## How deep does a hydrogen plasma passivate boron-doped silicon, and how sharp is the edge?

A thick silicon wafer holds boron acceptors at a uniform density $N_A$ = 10¹⁷ cm⁻³. From $t=0$ its surface at $x=0$ faces a hydrogen plasma at 120 °C. Mobile hydrogen diffuses inward, and each acceptor can bind one hydrogen atom, which makes that acceptor inactive. The binding is irreversible.

I treat this as a model with the following assumed values at the plasma temperature:

- density of mobile hydrogen just below the surface, held constant: $H_0$ = 10¹⁵ cm⁻³
- diffusion coefficient of mobile hydrogen: $D_H$ = 10⁻⁹ cm²/s
- trapping coefficient: $k$ = 5 × 10⁻¹⁵ cm³/s, so that hydrogen of density $H$ and active acceptors of density $A$ combine at the rate $kHA$ per volume

The wafer contains no hydrogen at the start. Electric drift, molecule formation and other traps are left out of the model.

1. How deep is the passivated layer after 1800 s?
2. How long does it take to passivate a layer of 3000 nm?
3. Over what distance does the active acceptor density rise from $N_A/10$ to $9N_A/10$ at the time in part 1?

---

## Answer

For fast trapping and $H_0\ll N_A$, the passivated depth is

$$X_0(t)=\sqrt{\frac{2D_HH_0t}{N_A}} .$$

With your values this gives 1897 nm after 1800 s, and 4500 s for the 3000 nm layer. The edge is 49 nm wide. The derivation follows.

### Equations and the sharp front

Diffusion and trapping give

$$\frac{\partial H}{\partial t}=D_H\frac{\partial^2H}{\partial x^2}-kHA,\qquad \frac{\partial A}{\partial t}=-kHA,$$

with $H(0,t)=H_0$, $H(x,0)=0$ and $A(x,0)=N_A$.

Take the limit $k\to\infty$ first. Mobile hydrogen and active acceptors then cannot coexist, so a front at $x=X(t)$ separates two regions:

- Behind it, $A=0$ and $H$ obeys the plain diffusion equation.
- Ahead of it, $H=0$ and $A=N_A$.

At the front $H=0$. When the front advances by $dX$, it needs $N_A\,dX$ hydrogen atoms per area, and the diffusion flux must deliver them:

$$-D_H\left.\frac{\partial H}{\partial x}\right|_{X^-}=N_A\frac{dX}{dt}.$$

### Solving for the depth

A constant and $\operatorname{erf}\!\big(x/2\sqrt{D_Ht}\big)$ both solve the diffusion equation. The combination that equals $H_0$ at the surface and zero at the front is

$$H=H_0\left[1-\frac{\operatorname{erf}\!\big(x/2\sqrt{D_Ht}\big)}{\operatorname{erf}\lambda}\right],\qquad X=2\lambda\sqrt{D_Ht},$$

with a constant $\lambda$. Inserting it into the front condition gives

$$\frac{D_HH_0\,e^{-\lambda^2}}{\sqrt{\pi D_Ht}\,\operatorname{erf}\lambda}=N_A\lambda\sqrt{\frac{D_H}{t}} .$$

The time cancels, and with $s=H_0/N_A$ what remains is

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=s .$$

For small $\lambda$ the left side is $2\lambda^2+\tfrac43\lambda^4+\dots$, so

$$\lambda^2=\frac s2-\frac{s^2}{6}+\dots,\qquad X=\sqrt{2D_Hst}\,\left(1-\frac s6+\dots\right).$$

The leading term is the formula for $X_0$. In the same limit the error functions become linear in their arguments, and the hydrogen profile is the straight line $H=H_0(1-x/X_0)$.

### Part 1: depth

The square of the depth is

$X_0^2$ = 2 × (10⁻⁹ cm²/s) × (10¹⁵ cm⁻³) × (1800 s) / (10¹⁷ cm⁻³) = 3.60 × 10⁻⁸ cm².

The root is $X_0$ = 1.90 × 10⁻⁴ cm = **1897 nm**.

Here $s$ = 0.0100. Solving the equation for $\lambda$ numerically gives $\lambda$ = 0.07059 and $X$ = 1894 nm. The finite ratio $H_0/N_A$ therefore shortens the depth by 3.2 nm.

**Hydrogen count.** The straight profile carries the surface flux $D_HH_0/X_0$. Integrated over time, this gives

$$\int_0^t\frac{D_HH_0}{X_0(t')}\,dt'=N_AX_0(t),$$

which is one atom per passivated acceptor, or 1.90 × 10¹³ cm⁻² in total. The mobile hydrogen still in transit amounts to $H_0X_0/2$ per area. That is a fraction $s/2$ of the trapped amount, which vanishes in the limit $s\to0$.

### Part 2: time

Solving $X_0(t)=L$ for the time gives

$$t=\frac{N_AL^2}{2D_HH_0}.$$

With $L$ = 3000 nm = 3.00 × 10⁻⁴ cm,

$t$ = (10¹⁷ cm⁻³) × (3.00 × 10⁻⁴ cm)² / [2 × (10⁻⁹ cm²/s) × (10¹⁵ cm⁻³)] = **4500 s**.

### Part 3: width of the edge

A finite $k$ spreads the front. Let $\xi=x-X(t)$ and $v=dX/dt$, and treat the profile near the front as one that moves without changing shape. With primes for $d/d\xi$,

$$vA'=kHA,\qquad D_HH''+vH'=kHA=vA' .$$

Integrating the second equation from $\xi$ to the region far ahead, where $H$ and $H'$ vanish and $A=N_A$, gives

$$D_HH'+vH=v(A-N_A).$$

Set $u=\ln(A/N_A)$. The first equation then reads $H=(v/k)\,u'$. With the length

$$\ell=\sqrt{\frac{D_H}{kN_A}}$$

and $\eta=\xi/\ell$, the integrated equation becomes

$$\frac{d^2u}{d\eta^2}+\frac{v\ell}{D_H}\frac{du}{d\eta}=e^u-1 .$$

From $X_0^2=2D_Hst$ the speed is $v=X_0/2t=D_Hs/X_0$, so the coefficient of the middle term is $s\ell/X_0$. Its value is computed as follows:

- $\ell$ = √[(10⁻⁹ cm²/s) / ((5 × 10⁻¹⁵ cm³/s) × (10¹⁷ cm⁻³))] = 1.41 × 10⁻⁶ cm = 14.1 nm
- $s\ell/X_0$ = 7.5 × 10⁻⁵

I drop the middle term on account of this small coefficient. Multiplying the rest by $du/d\eta$ and integrating from the region ahead, where $u$ and its slope vanish, gives

$$\frac{du}{d\eta}=\sqrt{2\,(e^u-1-u)} .$$

The positive root applies because $A$ rises with depth. With $z=-u$, the distance between $A=N_A/10$ and $A=9N_A/10$ is

$$w=\ell\int_{\ln(10/9)}^{\ln 10}\frac{dz}{\sqrt{2\,(e^{-z}-1+z)}} .$$

The integral equals 3.45, so $w$ = 3.45 × 14.1 nm = **49 nm**.

Without the middle term the equation for $u$ does not contain $v$, so the computed width stays the same as the front slows. At the time in part 1 it is 2.6 % of the passivated depth. On the scale of the layer in this model, the passivation therefore ends at a sharp front.

The passivated depth $X_0$ grows as the square root of time while the edge width $w$ stays constant, so the edge becomes sharper relative to the layer. Both lengths are plotted against exposure time on logarithmic axes, with $N_A$ = 10¹⁷ cm⁻³, $H_0$ = 10¹⁵ cm⁻³, $D_H$ = 10⁻⁹ cm²/s and $k$ = 5 × 10⁻¹⁵ cm³/s held fixed. The vertical lines mark the times in parts 1 and 2.

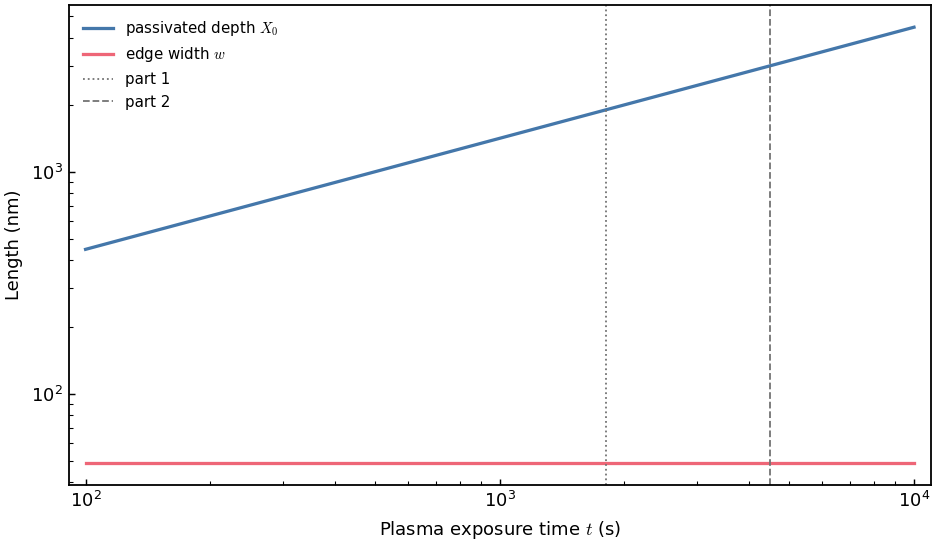

